\section*{Y-function of a fully depleted silicon-on-insulator transistor}

\subsection*{What I want to show}

At a fixed drain voltage the drain current $I_d$ of a transistor in strong inversion carries four unknowns: the threshold voltage $V_{th}$, the gain factor $\beta$, the mobility degradation coefficient $\theta_0$ and the series resistance $R$. I show that the combination
\begin{equation}
Y=\frac{I_d}{\sqrt{g_m}},\qquad g_m=\left(\frac{\partial I_d}{\partial V_g}\right)_{V_{ds}},
\label{def}
\end{equation}
is a straight line in the gate voltage $V_g$, and that neither its slope nor its intercept contains $\theta_0$ or $R$. I keep the finite drain voltage throughout, because it shifts the intercept.

\subsection*{Conventions and premises}

The transistor is n-channel. All voltages are measured from the external source contact, $V_{ds}>0$ is the external drain voltage, and the back-gate voltage $V_b$ is held fixed. The current $I_d$ is positive when it enters at the drain. Capacitances $C$ and charges $Q$ are per unit area. The channel has width $W$ and length $L$, and $y$ runs along it from source to drain. My premises are these.
\begin{enumerate}
\item The silicon film has thickness $t_s$, permittivity $\varepsilon_s$ and a uniform acceptor density $N\ge 0$. It is fully depleted. The potential is found from the depth direction alone (gradual channel). The electrons form a thin sheet of charge $-Q$ at the front interface, and the back interface holds no mobile charge. Any fixed interface charge is independent of bias.
\item In strong inversion the front surface potential is $\psi_s=\psi_0+V(y)$, where $V$ is the electron quasi-Fermi potential in the channel and $\psi_0$ is a constant.
\item The mobility is the same all along the channel and obeys $\mu=\mu_0/(1+\theta_0u)$ with $\theta_0\ge0$. Here $u$ is the mean of the values of $Q/C_{ox}$ at the two channel ends, and $C_{ox}$ is the front-gate capacitance.
\item The source and drain resistances $R_s$ and $R_d$ do not depend on bias, and $R=R_s+R_d$. No current leaves the channel between its ends.
\end{enumerate}

\subsection*{Step 1: the channel charge}

Let $x$ be the depth from the front interface and $D=-\varepsilon_s\,d\psi/dx$ the displacement in the film. I write $D_1$ for its value just below the electron sheet. With the acceptor charge $-q_eN$, where $q_e$ is the elementary charge, Gauss's law gives $D(x)=D_1-q_eNx$. Let $C_s=\varepsilon_s/t_s$, let $C_{box}$ be the capacitance of the buried insulator, and let $V_b^*$ be the back-gate voltage corrected for its flat-band voltage. Adding the potential drops across film and buried insulator, I get
\begin{equation}
\psi_s-V_b^*=\int_0^{t_s}\frac{D_1-q_eNx}{\varepsilon_s}\,dx+\frac{D_1-q_eNt_s}{C_{box}} .
\end{equation}
The integral equals $D_1/C_s-q_eNt_s/(2C_s)$. Solving for $D_1$,
\begin{equation}
D_1=C_b(\psi_s-V_b^*)+q_eNt_sC_b\left(\frac1{2C_s}+\frac1{C_{box}}\right),\qquad
C_b=\frac{C_sC_{box}}{C_s+C_{box}} .
\label{D1}
\end{equation}
So $D_1$ is linear in $\psi_s$ with slope $C_b$, whatever the doping.

The displacement arriving from the front gate ends partly on the electrons and partly continues into the film. With the front flat-band voltage $V_{fb}$,
\begin{equation}
C_{ox}(V_g-V_{fb}-\psi_s)=Q+D_1 .
\end{equation}
I insert $\psi_s=\psi_0+V$. When $V$ rises from zero, the left side falls by $C_{ox}V$ and $D_1$ grows by $C_bV$. I define $V_{th}$ as the gate voltage at which this linear law gives $Q=0$ for $V=0$, that is $V_{th}=V_{fb}+\psi_0+D_1(\psi_0)/C_{ox}$. Then
\begin{equation}
Q=C_{ox}(V_g-V_{th}-nV),\qquad n=1+\frac{C_b}{C_{ox}} .
\label{Q}
\end{equation}
The doping and the back-gate voltage enter $V_{th}$, while the factor $n$ is set by the three capacitances.

\subsection*{Step 2: the current between the channel ends}

Drift and diffusion together give $I_d=W\mu Q\,dV/dy$. The current is the same at every $y$, so I integrate over the channel. Let $V_1$ and $V_2$ be the values of $V$ at its source and drain ends:
\begin{equation}
I_dL=W\mu C_{ox}\int_{V_1}^{V_2}(V_g-V_{th}-nV)\,dV
=W\mu C_{ox}(V_2-V_1)\left[V_g-V_{th}-\frac n2(V_1+V_2)\right].
\end{equation}
The bracket is the mean of the two end values of $Q/C_{ox}$, which is the $u$ of premise 3. With
\begin{equation}
\beta=\frac WL\,\mu_0C_{ox}
\end{equation}
the current obeys
\begin{equation}
I_d(1+\theta_0u)=\beta u\,(V_2-V_1),\qquad u=V_g-V_{th}-\frac n2(V_1+V_2).
\label{intr}
\end{equation}

\subsection*{Step 3: the series resistance}

The resistances lift the source end and lower the drain end:
\begin{equation}
V_1=I_dR_s,\qquad V_2=V_{ds}-I_dR_d .
\label{ends}
\end{equation}
Hence $V_2-V_1=V_{ds}-RI_d$ and $V_1+V_2=V_{ds}+(R_s-R_d)I_d$. I first take the symmetric transistor, $R_s=R_d=R/2$. The sum $V_1+V_2$ is then $V_{ds}$, and the mean overdrive no longer contains the current:
\begin{equation}
u=V_g-V_0,\qquad V_0=V_{th}+\frac n2V_{ds} .
\label{u}
\end{equation}
The loss of gate drive at the source end is balanced by an equal gain at the drain end. Equation (\ref{intr}) becomes linear in $I_d$,
\begin{equation}
I_d(1+\theta_0u)=\beta u\,(V_{ds}-RI_d),
\end{equation}
and collecting the terms in $I_d$ gives
\begin{equation}
I_d=\frac{\beta V_{ds}\,u}{1+\theta u},\qquad \theta=\theta_0+\beta R .
\label{Id}
\end{equation}
Mobility degradation and series resistance have merged into one coefficient $\theta$.

Strong inversion must hold along the whole channel. From (\ref{Id}), $RI_d<V_{ds}$ for $u>0$, so that $0\le V_1<V_2\le V_{ds}$. A sufficient condition for $Q>0$ at both ends is therefore $V_g-V_{th}>nV_{ds}$. Premise 2 further requires that the channel be strongly inverted there.

\subsection*{Step 4: the cancellation}

At fixed $V_{ds}$ equation (\ref{u}) gives $du=dV_g$. The quotient rule applied to (\ref{Id}) yields
\begin{equation}
g_m=\beta V_{ds}\,\frac{(1+\theta u)-\theta u}{(1+\theta u)^2}=\frac{\beta V_{ds}}{(1+\theta u)^2} .
\label{gm}
\end{equation}
The current contains the factor $1/(1+\theta u)$ once and the transconductance contains it squared. The square root in (\ref{def}) brings the powers into step, and for $u>0$
\begin{equation}
\boxed{\;Y=\frac{\beta V_{ds}u}{1+\theta u}\cdot\frac{1+\theta u}{\sqrt{\beta V_{ds}}}
=\sqrt{\beta V_{ds}}\left(V_g-V_{th}-\frac n2V_{ds}\right).\;}
\label{Y}
\end{equation}
The coefficient $\theta$ has dropped out, and $\theta_0$ and $R$ with it. I call the slope $S$. Two points $(V_a,Y_a)$ and $(V_c,Y_c)$ of the line give
\begin{equation}
S=\frac{Y_c-Y_a}{V_c-V_a},\quad V_0=V_a-\frac{Y_a}{S},\quad
\beta=\frac{S^2}{V_{ds}},\quad V_{th}=V_0-\frac n2V_{ds} .
\label{ext}
\end{equation}
The intercept is $V_0$ and not $V_{th}$. The two meet in the limit $V_{ds}\to0$.

For comparison I extrapolate the current itself. The tangent to $I_d(V_g)$ meets the gate axis at
\begin{equation}
V_g-\frac{I_d}{g_m}=V_g-u(1+\theta u)=V_0-\theta u^2 ,
\label{tan}
\end{equation}
which depends on $\theta$ and on the point where the tangent is drawn.

\subsection*{Why it works: a derivative of a resistance}

The cancellation can be read without the quotient rule. From (\ref{def}),
\begin{equation}
\frac1{Y^2}=\frac{g_m}{I_d^2}=-\frac{\partial}{\partial V_g}\frac1{I_d} ,
\label{inv}
\end{equation}
and from (\ref{Id}) the total resistance is
\begin{equation}
\frac{V_{ds}}{I_d}=\frac1{\beta u}+\frac{\theta_0}\beta+R .
\label{Rt}
\end{equation}
The linear mobility law acts as a constant resistance $\theta_0/\beta$ in series with $R$. The derivative in (\ref{inv}) removes both constants and leaves $1/Y^2=1/(\beta V_{ds}u^2)$.

The argument also runs backwards. Suppose that I find $Y=S(V_g-V_0)$ with $S>0$ on an interval where $V_g>V_0$. Then (\ref{inv}) integrates to
\begin{equation}
\frac1{I_d}=\frac1{S^2(V_g-V_0)}+K ,
\end{equation}
with a constant $K$. A straight $Y$ is thus equivalent to the hyperbola (\ref{Id}) with $\theta=S^2K$, and the information that $Y$ discards is this one integration constant.

\subsection*{Recovering the discarded constant}

Once $S$ and $V_0$ are known, one current reading returns $\theta$:
\begin{equation}
\theta=\frac{S^2}{I_d}-\frac1{V_g-V_0} .
\label{th}
\end{equation}
This does not separate $\theta_0$ from $R$, since (\ref{Id}) contains them through their combination $\theta$. One transistor does give a bound. Because $\theta_0\ge0$,
\begin{equation}
R\le\frac\theta\beta=R+\frac{\theta_0}\beta .
\label{bound}
\end{equation}
Two transistors with the same $\theta_0$ and $R$ but different gain factors $\beta_A$ and $\beta_B$ separate the pair. Subtracting $\theta_A=\theta_0+\beta_AR$ from $\theta_B=\theta_0+\beta_BR$ gives
\begin{equation}
R=\frac{\theta_B-\theta_A}{\beta_B-\beta_A},\qquad \theta_0=\theta_A-\beta_AR .
\end{equation}

\subsection*{What bends the line}

I now let the additional resistance depend on the gate and write, with a differentiable function $g$,
\begin{equation}
\frac{V_{ds}}{I_d}=\frac1\beta\left[\frac1u+g(u)\right].
\end{equation}
Equation (\ref{inv}) then gives, wherever $u^2g'(u)<1$,
\begin{equation}
Y=\frac{Su}{\sqrt{1-u^2g'(u)}},\qquad S=\sqrt{\beta V_{ds}} .
\end{equation}
The value of $g$ is irrelevant and its derivative matters. A case in point is the mobility law $\mu=\mu_0/(1+\theta_0u+\theta_2u^2)$. The steps that led to (\ref{Id}) now give $g=\theta+\theta_2u$, and so
\begin{equation}
Y=\frac{Su}{\sqrt{1-\theta_2u^2}},\qquad \frac{dY}{du}=\frac{S}{(1-\theta_2u^2)^{3/2}} .
\end{equation}
For $\theta_2>0$ the curve bends upward and its local slope exceeds $S$. A tangent to it meets the gate axis at
\begin{equation}
V_g-\frac{Y}{dY/du}=V_0+\theta_2u^3 ,
\end{equation}
so both extracted quantities come out too large.

\subsection*{Unequal source and drain resistances}

I return to the linear mobility law and drop the symmetry. Let $u_0=V_g-V_0$ and $\Delta=n(R_s-R_d)/2$. Equations (\ref{intr}) and (\ref{ends}) give
\begin{equation}
u=u_0-\Delta I_d,\qquad I_d=f(u)=\frac{S^2u}{1+\theta u} .
\end{equation}
Differentiating with respect to $V_g$, I find $g_m=f'(u)(1-\Delta g_m)$, hence $g_m=f'/(1+\Delta f')$. For $1+\Delta f'>0$ this leads to
\begin{equation}
Y=Su\sqrt{1+\Delta f'(u)},\qquad f'(u)=\frac{S^2}{(1+\theta u)^2} .
\end{equation}
To first order in $\Delta$ I replace $u$ by $u_0-\Delta f(u_0)$ and expand the root:
\begin{equation}
\frac{Y}{Su_0}=1-\Delta\,\beta V_{ds}\,\frac{1+2\theta u_0}{2(1+\theta u_0)^2}+O(\Delta^2) .
\label{asym}
\end{equation}
The correction is proportional to $V_{ds}$. In the limit of small drain voltage the line is recovered for any division of $R$ between the two sides.

The correction also has a simple bound. Since $1+2z\le(1+z)^2$ for real $z$, and $|\Delta|\le nR/2$, the magnitude of the first-order term is at most $n\beta RV_{ds}/4$. Exchanging source and drain reverses the sign of $\Delta$. If the channel is otherwise symmetric, the mean of $Y$ from the two directions is free of the first-order term.

\subsection*{Differences in place of derivatives}

A sweep supplies currents at discrete gate voltages. I form the transconductance from readings at $V_g\pm h$, with $0<h<u$. For the hyperbola (\ref{Id}) the numerator of the difference simplifies,
\begin{equation}
(u+h)[1+\theta(u-h)]-(u-h)[1+\theta(u+h)]=2h ,
\end{equation}
and the difference quotient is
\begin{equation}
\frac{I_d(u+h)-I_d(u-h)}{2h}=\frac{S^2}{(1+\theta u)^2-\theta^2h^2} .
\end{equation}
The Y-function built from it is
\begin{equation}
Y_h=Su\sqrt{1-\frac{\theta^2h^2}{(1+\theta u)^2}} .
\label{Yh}
\end{equation}
It lies below the line, and its relative deviation vanishes as $h^2$.

\subsection*{Numerical illustration}

I take a model transistor at 300 K with $W=$ 1000 nm, $L=$ 60 nm, film thickness 7 nm, front insulator 1.5 nm and buried insulator 25 nm. For the film I use the compiled static dielectric constant of bulk silicon, 11.7 (Ioffe Institute). Assumed model parameters are a relative permittivity of 3.9 for both insulators, $\mu_0=$ 200 cm$^2$/(V\,s), $\theta_0=$ 0.3 V$^{-1}$, $V_{th}=$ 0.35 V and $R=$ 200 $\Omega$, divided equally between source and drain. The drain voltage is 50 mV.

The capacitances give $n=$ 1.055 and $\beta=$ 7.67 mA/V$^2$. The merged coefficient is $\theta=$ 1.83 V$^{-1}$, of which $\beta R$ contributes 1.53 V$^{-1}$. I evaluate (\ref{Id}), (\ref{gm}) and (\ref{def}) at three gate voltages, once with the assumed $R$ and once with $R=0$. Currents are in mA, transconductances in mA/V and $Y$ in (mA\,V)$^{1/2}$.

\begin{center}
\begin{tabular}{c|ccc|ccc}
 & \multicolumn{3}{c|}{with $R$} & \multicolumn{3}{c}{$R=0$}\\
$V_g$ (V) & $I_d$ & $g_m$ & $Y$ & $I_d$ & $g_m$ & $Y$\\ \hline
0.6 & 0.0608 & 0.193 & 0.139 & 0.0804 & 0.337 & 0.139\\
0.8 & 0.0915 & 0.121 & 0.262 & 0.144 & 0.302 & 0.262\\
1.0 & 0.112 & 0.0835 & 0.386 & 0.202 & 0.272 & 0.386
\end{tabular}
\end{center}

The currents and transconductances differ between the two halves of the table, and the columns of $Y$ agree. From the first and last rows with $R$, (\ref{ext}) gives $S=$ 0.619 (mA/V)$^{1/2}$ and $V_0=$ 0.3764 V. Hence $\beta=$ 7.67 mA/V$^2$. Subtracting $nV_{ds}/2=$ 26.4 mV from $V_0$ returns $V_{th}=$ 0.350 V. By contrast, (\ref{tan}) puts the intercept of the current tangent drawn at 1.0 V below $V_0$ by 0.714 V with $R$ and by 0.117 V without it.

$Y/S$ and $I_d/S^2$, with $S=\sqrt{\beta V_{ds}}$, are plotted in volts against the gate voltage for $R=$ 200 $\Omega$ and for $R=0$, at fixed $V_{ds}=$ 50 mV and $\theta_0=$ 0.3 V$^{-1}$. The two current curves bend away from the straight line and from each other, whereas $Y/S$ follows the same line for both resistances.

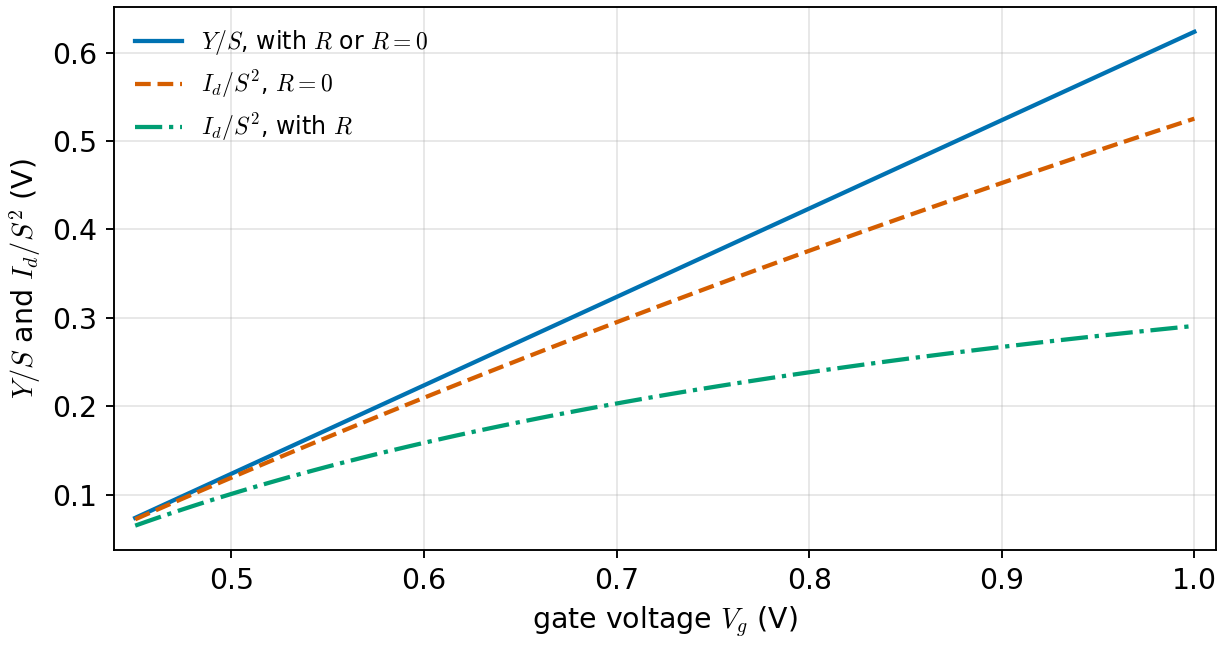

The last current with $R$, inserted in (\ref{th}), gives $\theta=$ 1.83 V$^{-1}$. The bound (\ref{bound}) then reads $R\le$ 239 $\Omega$, to be compared with the assumed 200 $\Omega$.

For a gate step $h=$ 20 mV, (\ref{Yh}) places $Y_h$ below the line by a fraction 1.5 × 10⁻⁴ at 1.0 V. If the same $R$ were divided unequally, the first-order term in (\ref{asym}) would be at most 2.0\,\% of $Y$. Within the model, the line thus returns the assumed threshold and gain factor with no prior knowledge of $R$ or $\theta_0$.